\section*{Middle-region voltage of an irradiated p-i-n diode}

I derive the steady forward voltage across the middle region of a p$^+$-i-n$^+$ diode as a function of the proton fluence $F$. The diode is one-dimensional and isothermal at temperature $T$. The middle region occupies $-d\le x\le d$ and has width $W=2d$, with the p$^+$ anode on the left and the n$^+$ cathode on the right, so the forward current density $J>0$ flows along $+x$. I write $q$ for the elementary charge, $V_T=k_BT/q$, $\psi$ for the electrostatic potential, $E=-\psi'$ for the field, and a prime for $d/dx$. The middle-region voltage is
\begin{equation}
V_m=\psi(-d)-\psi(d)=\int_{-d}^{d}E\,dx .
\label{eq:def}
\end{equation}

\subsection*{Premises}

\begin{enumerate}
\item[P1.] Injection is at high level: the electron and hole densities $n$ and $p$ far exceed the donor density $N_D$ and the density of recombination centres. The region is quasi-neutral, $n=p$, and the junction space-charge layers are thin compared with $W$.
\item[P2.] The carriers are nondegenerate and move by drift and diffusion. The mobilities $\mu_n$ and $\mu_p$ are independent of position, carrier density and fluence, and the Einstein relation gives the diffusivities $\mu_nV_T$ and $\mu_pV_T$.
\item[P3.] Before irradiation the recombination rate is $n/\tau_0$. The protons cross the region and add a uniform density $N_t=\gamma F$ of one kind of Shockley--Read--Hall centre, acting independently of the original recombination channel.
\item[P4.] The end regions carry no recombination current. The electron current $J_n$ therefore vanishes at $x=-d$, and the hole current $J_p$ vanishes at $x=d$.
\item[P5.] The plasma is nearly uniform. I impose this premise after solving for the density profile, which turns it into an inequality.
\end{enumerate}

\subsection*{Lifetime after irradiation}

With capture coefficients $c_n$ and $c_p$, the added centres recombine carriers at the Shockley--Read--Hall rate
\begin{equation}
R_t=\frac{N_tc_nc_p\,(np-n_i^2)}{c_n(n+n_1)+c_p(p+p_1)} .
\end{equation}
Here $n_i$ is the intrinsic density, and $n_1$ and $p_1$ are the equilibrium densities for a Fermi level at the level of the centre. I take P1 to include $n\gg n_1,p_1,n_i$. Setting $p=n$ then gives $R_t=N_tn\,c_nc_p/(c_n+c_p)$. By P3 the two rates add, so the total rate is $n/\tau$ with
\begin{equation}
\frac1\tau=\frac1{\tau_0}+KF,\qquad K=\gamma\,\frac{c_nc_p}{c_n+c_p}.
\label{eq:tau}
\end{equation}

\subsection*{Field and density profile}

By P1 and P2 the two currents are
\begin{equation}
J_n=q\mu_n\,(nE+V_Tn'),\qquad J_p=q\mu_p\,(nE-V_Tn').
\label{eq:dd}
\end{equation}
In the steady state their sum $J$ is independent of $x$. I add them and solve for the field:
\begin{equation}
E=\frac{J}{q(\mu_n+\mu_p)\,n}-BV_T\frac{n'}{n},\qquad B=\frac{\mu_n-\mu_p}{\mu_n+\mu_p}.
\label{eq:field}
\end{equation}
The first term is the resistive field, the current density divided by the local conductivity. The second is the Dember field, which offsets the unequal diffusion currents. Putting Eq.~\eqref{eq:field} back into Eq.~\eqref{eq:dd} gives
\begin{equation}
J_n=\frac{1+B}{2}J+qD_an',\qquad J_p=\frac{1-B}{2}J-qD_an',
\label{eq:split}
\end{equation}
where $D_a=2V_T\mu_n\mu_p/(\mu_n+\mu_p)$ is the ambipolar diffusivity.

The electron continuity equation is $J_n'=qn/\tau$. I integrate it across the region, with $J_n(-d)=0$ and $J_n(d)=J$ from P4, and obtain the mean density $\bar n$:
\begin{equation}
J=\frac{q\bar nW}{\tau},\qquad\text{so}\qquad \bar n=\frac{J\tau}{qW}.
\label{eq:charge}
\end{equation}
With Eq.~\eqref{eq:split}, the same continuity equation reads $D_an''=n/\tau$, and P4 fixes the slopes $n'(-d)=-(1+B)J/(2qD_a)$ and $n'(d)=(1-B)J/(2qD_a)$. I scale the problem by
\begin{equation}
n=\bar n\,f(\xi),\qquad \xi=\frac xd,\qquad u=\frac{d}{\sqrt{D_a\tau}} .
\end{equation}
It becomes $d^2f/d\xi^2=u^2f$, with $df/d\xi=-(1+B)u^2$ at $\xi=-1$ and $df/d\xi=(1-B)u^2$ at $\xi=1$. The difference of these slopes fixes the coefficient of $\cosh u\xi$, and their sum fixes that of $\sinh u\xi$:
\begin{equation}
f(\xi)=u\left[\frac{\cosh u\xi}{\sinh u}-B\,\frac{\sinh u\xi}{\cosh u}\right].
\label{eq:f}
\end{equation}
Since $|B|<1$, $f$ is positive throughout. Its average over $-1\le\xi\le1$, which I denote by angle brackets, is $\langle f\rangle=1$.

\subsection*{The voltage for any lifetime}

Inserting Eq.~\eqref{eq:field} into Eq.~\eqref{eq:def} splits the voltage into a resistive part and a Dember part, $V_m=V_R+V_D$. With Eq.~\eqref{eq:charge} the resistive part is
\begin{equation}
V_R=\frac{JW}{q(\mu_n+\mu_p)\,\bar n}\left\langle\frac1f\right\rangle
=\frac{W^2}{(\mu_n+\mu_p)\,\tau}\left\langle\frac1f\right\rangle .
\label{eq:VR}
\end{equation}
The current has cancelled, because the stored charge, and with it the conductance, is proportional to $J$.

To evaluate the average I put $t=\tanh u$, $\tanh\delta=Bt$ and $s=1/\cosh\delta=\sqrt{1-B^2t^2}$. Then $f=(us/\sinh u)\cosh(u\xi-\delta)$. An antiderivative of $1/\cosh y$ is $\arctan\sinh y$, so
\begin{equation}
\left\langle\frac1f\right\rangle=\frac{\sinh u}{2u^2s}\,\bigl[\arctan\sinh(u-\delta)+\arctan\sinh(u+\delta)\bigr].
\end{equation}
The bracket lies between $0$ and $\pi$, and by the addition theorem its tangent is $2z/(1-z^2)$ with $z=s\sinh u$. It therefore equals $2\arctan z$, and
\begin{equation}
\left\langle\frac1f\right\rangle=\frac{\sinh u}{u^2s}\,\arctan(s\sinh u).
\label{eq:avg}
\end{equation}

The Dember field integrates to a logarithm. Equation~\eqref{eq:f} gives the edge values $f(\mp1)=u\,(1/t\pm Bt)$, hence
\begin{equation}
V_D=BV_T\ln\frac{f(-1)}{f(1)}=BV_T\ln\frac{1+Bt^2}{1-Bt^2}.
\label{eq:VD}
\end{equation}
Neither $u$ nor $B$ contains $J$. Under P1--P4 both parts of $V_m$ are thus independent of the current density.

\subsection*{Nearly uniform plasma: the linear law}

Expanding Eq.~\eqref{eq:f} for small $u$ gives
\begin{equation}
f=1+\epsilon,\qquad \epsilon=u^2\left(\frac{\xi^2}{2}-\frac16-B\xi\right)+O(u^4),
\end{equation}
so P5 means $u^2\ll1$. Because $\langle\epsilon\rangle=0$, the first-order term of $1/f=1-\epsilon+\epsilon^2-\dots$ drops out of the average:
\begin{equation}
\left\langle\frac1f\right\rangle=1+\left(\frac1{45}+\frac{B^2}{3}\right)u^4+O(u^6).
\label{eq:avgsmall}
\end{equation}
Keeping the leading term in Eq.~\eqref{eq:VR} and using Eq.~\eqref{eq:tau}, I find the resistive drop
\begin{equation}
\boxed{\,V_R=\frac{W^2}{\mu_n+\mu_p}\left(\frac1{\tau_0}+KF\right)}
\label{eq:linR}
\end{equation}
with a relative correction of order $u^4$.

To compare the Dember part with this, I use $u^2=W^2/(4D_a\tau)$ and $1-B^2=4\mu_n\mu_p/(\mu_n+\mu_p)^2$, which turn Eq.~\eqref{eq:linR} into $V_R=2(1-B^2)V_Tu^2$. With $t^2=u^2-\tfrac23u^4+O(u^6)$, Eq.~\eqref{eq:VD} becomes
\begin{equation}
V_D=2B^2V_Tu^2\left[1-\tfrac23u^2+O(u^4)\right].
\end{equation}
The two parts are of the same order in $u$. Their leading terms add to $2V_Tu^2$, so the whole electrostatic drop is
\begin{equation}
\boxed{\,V_m=\frac{V_R}{1-B^2}=\frac{W^2}{4}\left(\frac1{\mu_n}+\frac1{\mu_p}\right)\left(\frac1{\tau_0}+KF\right)}
\label{eq:linM}
\end{equation}
with a relative correction of order $u^2$. For equal mobilities the Dember part vanishes, and Eqs.~\eqref{eq:linR} and \eqref{eq:linM} coincide.

Both voltages rise linearly with fluence, by the common factor $1+K\tau_0F$, and both double at $F=1/(K\tau_0)$. In terms of fluence, P5 reads
\begin{equation}
\frac1{\tau_0}+KF\ll\frac{4D_a}{W^2},
\end{equation}
which is equivalent to $V_m\ll2V_T$.

\subsection*{Range of current density}

By Eq.~\eqref{eq:charge}, P1 requires $J\gg J_1=q(N_D+\gamma F)W/\tau$. To find the upper bound I relax P4 and assume that each end region draws a recombination current proportional to the square of the adjacent plasma density. For a nearly uniform plasma I write the sum of the two currents as $qh\bar n^2$, with a constant $h$. The integrated continuity equation becomes
\begin{equation}
J=\frac{q\bar nW}{\tau}+qh\bar n^2 .
\end{equation}
With $\eta=h\tau\bar n/W$ and $J_*=qW^2/(h\tau^2)$, this is $J/J_*=\eta(1+\eta)$. I solve for $\eta$ and insert the result into $V_R=JW/[q(\mu_n+\mu_p)\bar n]$:
\begin{equation}
V_R=\frac{W^2(1+\eta)}{(\mu_n+\mu_p)\tau},\qquad 1+\eta=\frac{1+\sqrt{1+4J/J_*}}{2}.
\label{eq:end}
\end{equation}
For small $J/J_*$ the factor is $1+J/J_*$ to first order. The current-independent law therefore needs $J_1\ll J\ll J_*$.

\subsection*{Relation to the terminal voltage}

I return to P4 and assume that the hole quasi-Fermi potential $\phi_p$ is constant from the anode contact to $x=-d$, and the electron quasi-Fermi potential $\phi_n$ from $x=d$ to the cathode contact. The terminal voltage is then $V=\phi_p(-d)-\phi_n(d)$. The Boltzmann relations $p=n_ie^{(\phi_p-\psi)/V_T}$ and $n=n_ie^{(\psi-\phi_n)/V_T}$ give
\begin{equation}
V=V_m+V_T\ln\frac{\bar n^2f(-1)f(1)}{n_i^2}.
\label{eq:term}
\end{equation}
Since $f(-1)f(1)=1+\tfrac23u^2+O(u^4)$, this is $V=2V_T\ln(\bar n/n_i)+\tfrac83V_Tu^2$ through order $u^2$. At fixed $J$ and $n_i$ I have $\bar n\propto\tau$ and $u^2\propto1/\tau$, so $dV/d\ln(1/\tau)=-2V_T(1-\tfrac43u^2)$. For $u^2\ll1$ the terminal voltage thus falls with fluence while the middle-region voltage rises.

\subsection*{Numerical illustration}

I take a model of a $10$ kV SiC p-i-n diode at $T=300$ K, carrying $J=1\ \mathrm{A/cm^2}$. All of the following parameters are assumed, so the results are the model's:
\begin{itemize}
\item middle region: $W=80\ \mu\mathrm{m}$, $N_D=10^{14}\ \mathrm{cm^{-3}}$, $\tau_0=20\ \mu\mathrm{s}$;
\item mobilities: $\mu_n=900\ \mathrm{cm^2/(V\,s)}$, $\mu_p=120\ \mathrm{cm^2/(V\,s)}$;
\item proton damage: $\gamma=100\ \mathrm{cm^{-1}}$, $c_n=c_p=2 \times 10^{-8}\ \mathrm{cm^3/s}$;
\item end regions: $h=10^{-15}\ \mathrm{cm^4/s}$.
\end{itemize}
They give $K=1.00 \times 10^{-6}\ \mathrm{cm^2/s}$, $D_a=5.47\ \mathrm{cm^2/s}$ and $B=0.765$. The slope of Eq.~\eqref{eq:linR} is $dV_R/dF=6.27 \times 10^{-14}\ \mathrm{V\,cm^2}$, and that of Eq.~\eqref{eq:linM} is $2.41$ times as large. The doubling fluence is $5.00 \times 10^{10}\ \mathrm{cm^{-2}}$.

In the table, ``linear'' refers to Eqs.~\eqref{eq:linR} and \eqref{eq:linM}, and ``full'' to Eqs.~\eqref{eq:VR}, \eqref{eq:avg} and \eqref{eq:VD}. Voltages are in mV.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$F$ (cm$^{-2}$) & $\tau$ ($\mu$s) & $u^2$ & $V_R$ linear & $V_R$ full & $V_m$ linear & $V_m$ full\\
\hline
$0$ & $20.0$ & $0.146$ & $3.14$ & $3.15$ & $7.56$ & $7.18$\\
$2.5 \times 10^{10}$ & $13.3$ & $0.219$ & $4.71$ & $4.75$ & $11.33$ & $10.55$\\
$5 \times 10^{10}$ & $10.0$ & $0.292$ & $6.27$ & $6.36$ & $15.11$ & $13.81$\\
\hline
\end{tabular}
\end{center}

Both $J_1$ and $J_*$ grow with fluence, so I check the lower bound in the last row and the upper bound in the first. There $J_1=0.0135\ \mathrm{A/cm^2}$ and $J_*=25.6\ \mathrm{A/cm^2}$, and the chosen $J$ is more than a factor of ten from each. By Eq.~\eqref{eq:end}, end-region recombination would raise $V_R$ by $3.8\,\%$ at $F=0$.

At the largest fluence the linear $V_R$ lies $1.4\,\%$ below the full value, and the linear $V_m$ lies $9.4\,\%$ above it. Between the first and last rows the full middle-region voltage rises by $6.63$ mV, while the terminal voltage of Eq.~\eqref{eq:term} falls by $27.6$ mV.

The middle-region voltage $V_m$ and its resistive part $V_R$ are plotted against fluence for the same diode, with $W=80\ \mu\mathrm{m}$, $\tau_0=20\ \mu\mathrm{s}$ and $T=300$ K, out to four times the doubling fluence $1/(K\tau_0)$. The full $V_R$ stays close to its linear law, whose relative correction is of order $u^4$. The full $V_m$, with a correction of order $u^2$, bends below its straight line much sooner as the lifetime shortens and the plasma becomes less uniform.

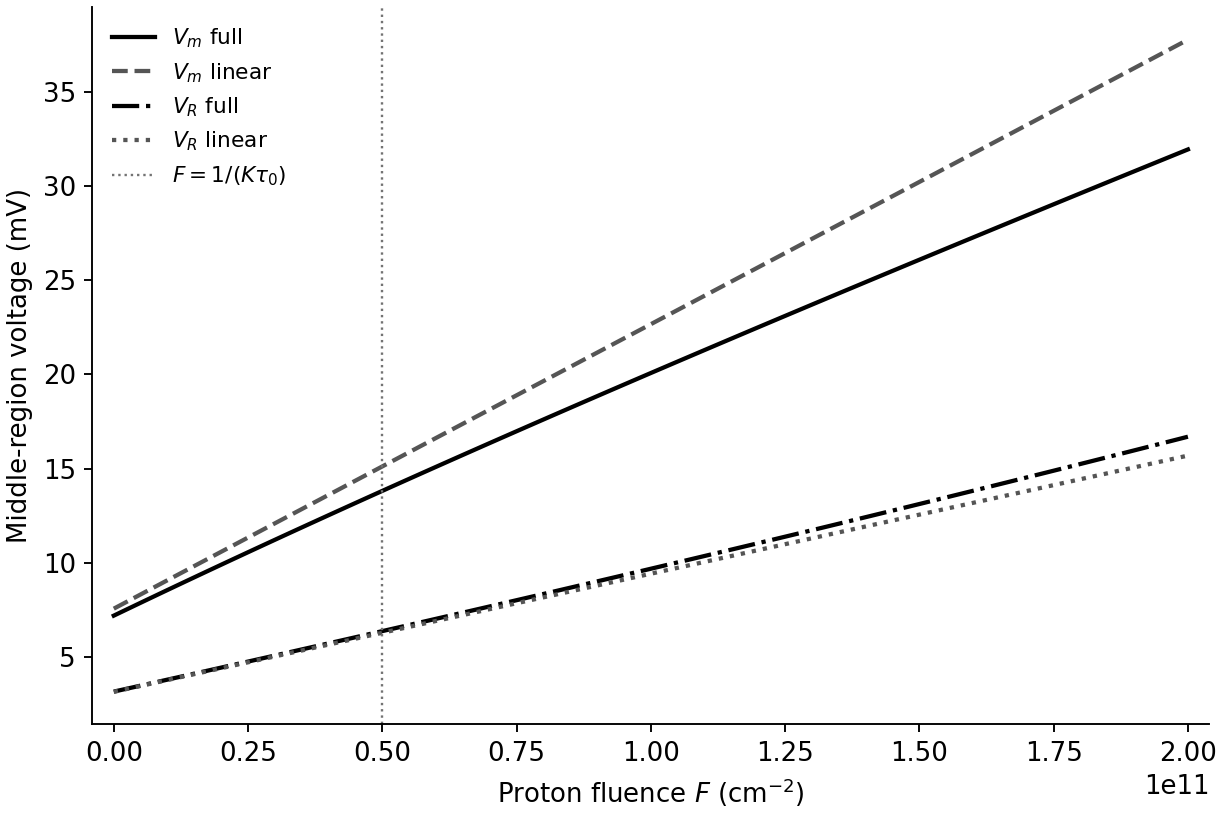

